# Appendix: Attenuation integral for the low-frequency delay of a minimum-phase filter

## 1. Conventions and premises

Signals vary as $e^{st}$, with $s=i\omega$ for a steady sinusoid of angular frequency $\omega$. The transfer function $H(s)$ is output divided by input. On the imaginary axis it is written as

$$H(i\omega)=e^{-\alpha(\omega)-i\beta(\omega)} ,\tag{1}$$

where $\alpha=-\ln|H|$ is the attenuation in nepers and $\beta$ is the phase lag in radians. An attenuation of $A_{\rm dB}$ decibels equals $A_{\rm dB}\ln 10/20$ nepers. The group delay is

$$\tau(\omega)=\frac{d\beta}{d\omega}.\tag{2}$$

The derivation uses four premises.

1. $H(s)$ is a rational function with real coefficients, and its numerator degree does not exceed its denominator degree.
2. All poles lie in the open left half-plane. With premise 1, this makes the filter causal and stable.
3. No zero lies in the open right half-plane. This is the minimum-phase condition. Zeros on the imaginary axis at non-zero frequency are allowed.
4. The dc gain is finite and positive: $H(0)>0$.

The claim to be proved is

$$\boxed{\;\tau(0)=\frac{2}{\pi}\int_0^\infty\frac{\alpha(\omega)-\alpha(0)}{\omega^2}\,d\omega\;}\tag{3}$$

## 2. The complex attenuation function

Define

$$\theta(s)=-\ln H(s).\tag{4}$$

By premises 2 and 3, $H$ is analytic and free of zeros in the open right half-plane. That region is simply connected, so $\theta$ has a single-valued analytic branch there. On the positive real axis $H$ is real, continuous and non-zero. It starts from $H(0)>0$ and hence stays positive, so the branch can be chosen real on this axis. The reflection principle then gives $\theta(s^*)=\theta(s)^*$.

On the imaginary axis, approached from the right where necessary, $\theta(i\omega)=\alpha(\omega)+i\beta(\omega)$. The reflection property makes $\alpha$ even and $\beta$ odd in $\omega$. In particular $\beta(0)=0$ and $\theta(0)=\alpha(0)$.

Since $H$ is analytic and non-zero at the origin, $\theta$ is analytic in a neighbourhood of $s=0$. Its derivative there can be taken along the imaginary axis:

$$\theta'(0)=\frac{1}{i}\left[\alpha'(0)+i\beta'(0)\right]=\beta'(0)=\tau(0).\tag{5}$$

The term $\alpha'(0)$ vanishes because $\alpha$ is even and smooth at the origin. Therefore

$$\theta(s)=\alpha(0)+\tau(0)\,s+O(s^2),\qquad s\to0 .\tag{6}$$

Equation (6) suggests the function

$$F(s)=\frac{\theta(s)-\alpha(0)}{s^2}=\frac{\tau(0)}{s}+g(s),\tag{7}$$

where $g$ is analytic near the origin. The desired delay is the residue of $F$ at $s=0$.

## 3. The contour integral

Take a closed contour made of these parts:

- the imaginary axis from $-iR$ to $-i\varepsilon$;
- a semicircle of radius $\varepsilon$ from $-i\varepsilon$ to $i\varepsilon$, passing to the right of the origin;
- the imaginary axis from $i\varepsilon$ to $iR$;
- a semicircle of radius $R$ through the right half-plane, from $iR$ back to $-iR$.

Wherever $H$ has a zero on the imaginary axis, the path also makes a semicircular detour of radius $\delta$ into the right half-plane. $F$ is analytic on and inside the contour, so by Cauchy's theorem the sum of all contributions is zero.

**Detours around imaginary zeros.** Near a zero $i\omega_k$ of multiplicity $m_k$, $\theta(s)=-m_k\ln(s-i\omega_k)$ plus an analytic function. On the detour $|F|$ is bounded by a constant times $\ln(1/\delta)$, and the path length is $\pi\delta$. The contribution is $O(\delta\ln(1/\delta))$ and vanishes as $\delta\to0$. The logarithmic singularity left in $\alpha(\omega)$ is integrable for the same reason.

**Large semicircle.** For large $|s|$, premise 1 gives $H(s)=c\,s^{-m}[1+O(1/s)]$ with an integer $m\ge0$. The constant $c$ is positive because $H$ is positive on the positive real axis. Hence

$$\theta(s)=m\ln s-\ln c+O(1/s).$$

On the semicircle $|F|=O(\ln R/R^2)$, while the path length is $\pi R$. The contribution is $O(\ln R/R)$ and vanishes as $R\to\infty$.

**Small semicircle.** Put $s=\varepsilon e^{i\varphi}$ with $\varphi$ running from $-\pi/2$ to $\pi/2$. Then $ds/s=i\,d\varphi$, and Eq. (7) gives

$$\int F\,ds=\tau(0)\int_{-\pi/2}^{\pi/2}i\,d\varphi+O(\varepsilon)=i\pi\,\tau(0)+O(\varepsilon).\tag{8}$$

**Imaginary axis.** With $s=i\omega$, $ds/s^2=-i\,d\omega/\omega^2$. The two straight parts together give

$$-i\int_{\varepsilon<|\omega|<R}\frac{\alpha(\omega)-\alpha(0)+i\beta(\omega)}{\omega^2}\,d\omega
=-2i\int_\varepsilon^R\frac{\alpha(\omega)-\alpha(0)}{\omega^2}\,d\omega .\tag{9}$$

The phase term cancels between $\omega$ and $-\omega$ because $\beta/\omega^2$ is odd. The attenuation term doubles because its integrand is even.

**Sum.** Let $\delta\to0$, $R\to\infty$ and $\varepsilon\to0$. The limits exist: $\alpha(\omega)-\alpha(0)=O(\omega^2)$ at the origin, and $\alpha$ grows at most logarithmically at infinity. The sum of the contributions becomes

$$-2i\int_0^\infty\frac{\alpha(\omega)-\alpha(0)}{\omega^2}\,d\omega+i\pi\,\tau(0)=0 .\tag{10}$$

Division by $i\pi$ yields Eq. (3).

## 4. Delay as an area

With the reciprocal frequency $\lambda=1/\omega$, $d\omega/\omega^2=-d\lambda$. Reversing the limits turns Eq. (3) into

$$\tau(0)=\frac{2}{\pi}\int_0^\infty\left[\alpha(1/\lambda)-\alpha(0)\right]d\lambda .\tag{11}$$

The dc delay is $2/\pi$ times the signed area under the excess attenuation, plotted against reciprocal frequency. A band from $\omega_1$ to $\omega_2$ has width $1/\omega_1-1/\omega_2$ on this axis. For a fixed ratio $\omega_2/\omega_1$, the width is inversely proportional to $\omega_1$, so a given loss costs more delay when it sits at lower frequency.

### Comparison of two filters

Let filters 1 and 2 both satisfy the premises and have the same dc gain. Subtracting their versions of Eq. (3) gives

$$\tau_2(0)-\tau_1(0)=\frac{2}{\pi}\int_0^\infty\frac{\alpha_2(\omega)-\alpha_1(\omega)}{\omega^2}\,d\omega .\tag{12}$$

Suppose that filter 2 attenuates no less than filter 1 at any frequency, and at least $D$ nepers more between $\omega_1$ and $\omega_2$. Discarding the non-negative remainder of the integral leaves

$$\tau_2(0)-\tau_1(0)\ge\frac{2D}{\pi}\left(\frac1{\omega_1}-\frac1{\omega_2}\right).\tag{13}$$

This is the delay price of additional stopband loss. To avoid it, the attenuation must be reduced at some other frequency.

### Lower bound for a low-pass filter

Suppose that $\alpha(\omega)\ge\alpha(0)$ at every frequency, so that the response has no gain peak above its dc value. Suppose also that $\alpha(\omega)-\alpha(0)\ge A$ for all $\omega\ge\omega_s$. Keeping the stopband part of Eq. (3) gives

$$\tau(0)\ge\frac{2}{\pi}\int_{\omega_s}^\infty\frac{A}{\omega^2}\,d\omega=\frac{2A}{\pi\omega_s}.\tag{14}$$

For a specified stopband loss $A$, this lower bound doubles when the stopband edge is halved.

## 5. How peaks and notches enter the balance

**Resonant pole pair.** Consider

$$H(s)=\frac{1}{1+s/(Q\omega_0)+s^2/\omega_0^2},\qquad Q>0 .$$

The linear coefficient of the denominator gives $\theta'(0)=1/(Q\omega_0)$, so $\tau(0)=1/(Q\omega_0)$. With $x=\omega/\omega_0$ the attenuation is

$$\alpha=\tfrac12\ln\left[(1-x^2)^2+x^2/Q^2\right].$$

It is negative for $0<x^2<2-1/Q^2$, an interval that exists when $Q>1/\sqrt2$. Raising $Q$ lowers the dc delay, and Eq. (3) shows the source of the reduction: the attenuation falls at every $x>0$, and for $Q>1/\sqrt2$ part of the area is negative.

**Notch.** A numerator factor $1+s^2/\omega_z^2$ contributes $-\ln|1-x^2|$ to the attenuation, now with $x=\omega/\omega_z$. Below the notch, the series of the logarithm gives

$$-\int_0^1\frac{\ln(1-x^2)}{x^2}\,dx=\sum_{k=1}^\infty\frac{1}{k(2k-1)}=2\ln2 .\tag{15}$$

The sum follows from $1/[k(2k-1)]=2[1/(2k-1)-1/(2k)]$ and the alternating series for $\ln2$. Above the notch, the substitution $u=1/x$ gives

$$-\int_1^\infty\frac{\ln(x^2-1)}{x^2}\,dx=-\int_0^1\left[\ln(1-u^2)-2\ln u\right]du=-2\ln2 ,\tag{16}$$

because $\int_0^1\ln(1-u^2)\,du=2\ln2-2$ and $\int_0^1\ln u\,du=-1$.

The two areas cancel. The factor adds no dc delay, in agreement with its vanishing derivative at $s=0$. The compensation comes from $x>\sqrt2$, where the factor has magnitude greater than one and lowers the attenuation. If the attenuation may not fall below its former value at any frequency, this compensation is lost and Eq. (13) applies.

## 6. Why the minimum-phase premise matters

Let a filter satisfy premises 1, 2 and 4 but have zeros $z_k$ in the open right half-plane. Complex zeros occur in conjugate pairs. Write

$$H(s)=H_m(s)\prod_k\frac{z_k-s}{z_k^*+s}.\tag{17}$$

Each factor has unit magnitude on the imaginary axis, since $|z_k-i\omega|=|z_k^*+i\omega|$. Therefore $H_m$ has the same attenuation as $H$. Its corresponding zeros lie at $-z_k^*$, in the left half-plane. The product equals one at $s=0$, so $H_m(0)>0$ and Eq. (3) holds for $H_m$.

The dc delay added by one factor is minus its logarithmic derivative at the origin, $1/z_k+1/z_k^*$. Hence

$$\tau(0)=\frac{2}{\pi}\int_0^\infty\frac{\alpha(\omega)-\alpha(0)}{\omega^2}\,d\omega+\sum_k\frac{2\,{\rm Re}\,z_k}{|z_k|^2}.\tag{18}$$

Every term of the sum is positive. Among filters satisfying premises 1, 2 and 4 with a given attenuation curve, the minimum-phase filter has the smallest dc delay, and the integral gives its value.

## 7. A third-order low-pass section

The illustration below uses the section

$$H(s)=\frac{1}{(1+p)(1+p+p^2)},\qquad p=\frac{s}{\omega_0}.\tag{19}$$

Its poles lie at $p=-1$ and $p=(-1\pm i\sqrt3)/2$, so all premises hold. The denominator expands to $1+2p+2p^2+p^3$. At $p=ix$ its squared magnitude is

$$(1-2x^2)^2+(2x-x^3)^2=1+x^6 .$$

Thus $\alpha=\tfrac12\ln(1+x^6)$ and $\alpha(0)=0$. With $u=\omega_0/\omega$, Eq. (11) becomes

$$\tau(0)=\frac{2}{\pi\omega_0}\int_0^\infty\tfrac12\ln(1+u^{-6})\,du .\tag{20}$$

Integrate by parts. The boundary term $\tfrac{u}{2}\ln(1+u^{-6})$ vanishes at both limits, and the derivative of the logarithmic factor is $-3/[u(1+u^6)]$. Using $\int_0^\infty du/(1+u^\nu)=(\pi/\nu)/\sin(\pi/\nu)$ for $\nu>1$,

$$\tau(0)=\frac{2}{\pi\omega_0}\int_0^\infty\frac{3\,du}{1+u^6}
=\frac{2}{\pi\omega_0}\,\frac{\pi/2}{\sin(\pi/6)}=\frac{2}{\omega_0}.\tag{21}$$

The linear coefficient of the denominator gives the same delay directly.

If the section must provide $A$ nepers at $\omega_s$, then $1+(\omega_s/\omega_0)^6=e^{2A}$. Consequently

$$\omega_0=\frac{\omega_s}{(e^{2A}-1)^{1/6}},\qquad
\tau(0)=\frac{2\,(e^{2A}-1)^{1/6}}{\omega_s}.\tag{22}$$

For $x<1$ both denominator factors at $p=ix$ lie in the first quadrant, so the phase lag is

$$\beta=\arctan x+\arctan\frac{x}{1-x^2}.\tag{23}$$

## 8. Numerical illustration: phase margin of a synthesizer loop

Consider a model synthesizer whose bandwidth, defined as the unity-gain frequency of its open loop, is $f_c=$ 10 MHz. The section of Eq. (19) is inserted in its loop filter to attenuate a reference spur at 100 MHz by 30 dB. The integrating parts of the loop are outside this section, so its dc gain is finite. The phase margin is the amount by which the open-loop phase lag at $f_c$ falls short of $\pi$ radians. Without the section it is assumed to be 60°. A positive frequency-independent gain is adjusted to keep the unity-gain frequency at $f_c$ after insertion; this adjustment adds no phase.

The required attenuation is $A=$ 3.45 Np. Equation (22) then gives $\omega_0/(2\pi)=$ 31.6 MHz and a dc delay of

$$\tau(0)=\frac{2}{\omega_0},$$

which evaluates to 10.1 ns. Splitting the integral in Eq. (20) at $u=\omega_0/\omega_s$ locates the origin of this delay:

| Quantity | Value |
|---|---:|
| Delay from attenuation below the spur frequency | 3.53 ns |
| Delay from attenuation above the spur frequency | 6.54 ns |
| Lower bound of Eq. (14) | 3.50 ns |
| Lag at $f_c$ from the dc delay, $2\pi f_c\tau(0)$ | 36.2° |
| Lag at $f_c$ from Eq. (23) | 36.9° |
| Phase margin with the section | 23.1° |

The bound applies because this section's attenuation rises monotonically from zero. The margin in the last row uses the full phase lag of Eq. (23). In this model, the spur attenuation therefore reduces the phase margin from 60° to 23.1°. Equation (22) also shows that moving the spur to half its frequency, at the same attenuation, would double the section's dc delay.

The phase margin falls more steeply with added spur attenuation when the spur lies at a lower frequency. The curves show the margin with the section for spurs at 100, 200 and 400 MHz, with $f_c=$ 10 MHz and the margin without the section held at 60°.

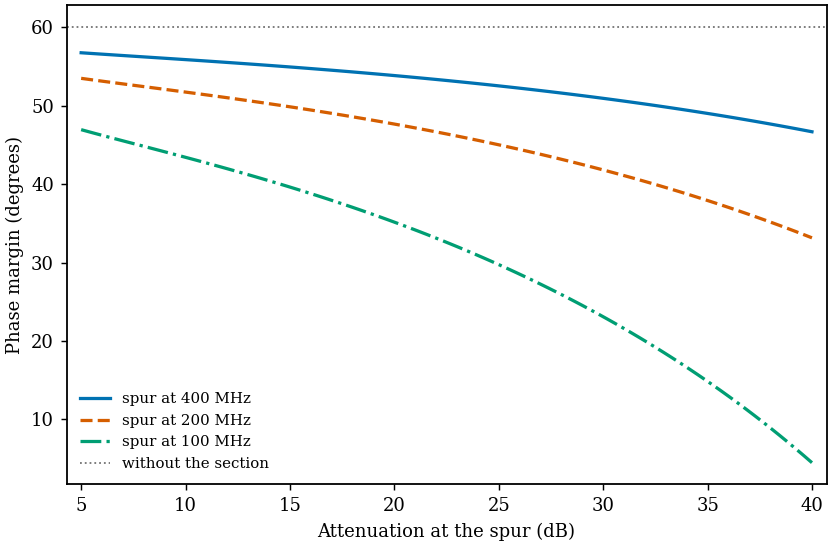

